# An electron near a buried interface

Extreme-ultraviolet light frees a slow electron in a resist, 1 nm above an absorbing underlayer. The electron flies, collides and turns at random until a collision traps it. In which layer does its walk end? The curves come from a diffusion model with chosen flight lengths and trapping probabilities, an interface open to electrons, and any net charge neutralised.

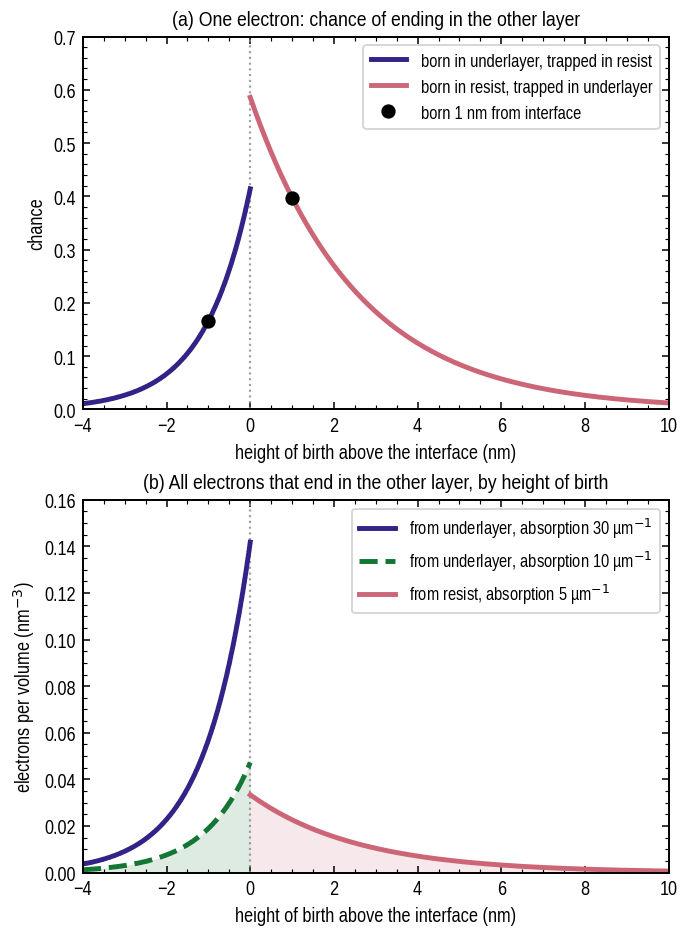

Our electron is the right-hand black dot in panel (a). The left-hand dot is a twin born equally far below the interface, and its chance of changing layers is less than half as large. In the underlayer, flights are shorter and collisions likelier to trap, so the chance of escape falls faster with depth.

Panel (b) multiplies these chances by the number of electrons created. The dashed green underlayer absorbs twice as strongly as the resist, yet compare the shaded areas. An exponential's area is its height at the interface times its decay length, here 1.1 nm for green and 2.6 nm for salmon. With heights read from the plot, about 0.05 electrons per nm² go up and 0.09 go down: the resist loses. Tripling the underlayer's absorption (dark blue) triples the upward number, and the resist gains. Absorption sets how many walks begin; flight length and trapping set what fraction cross.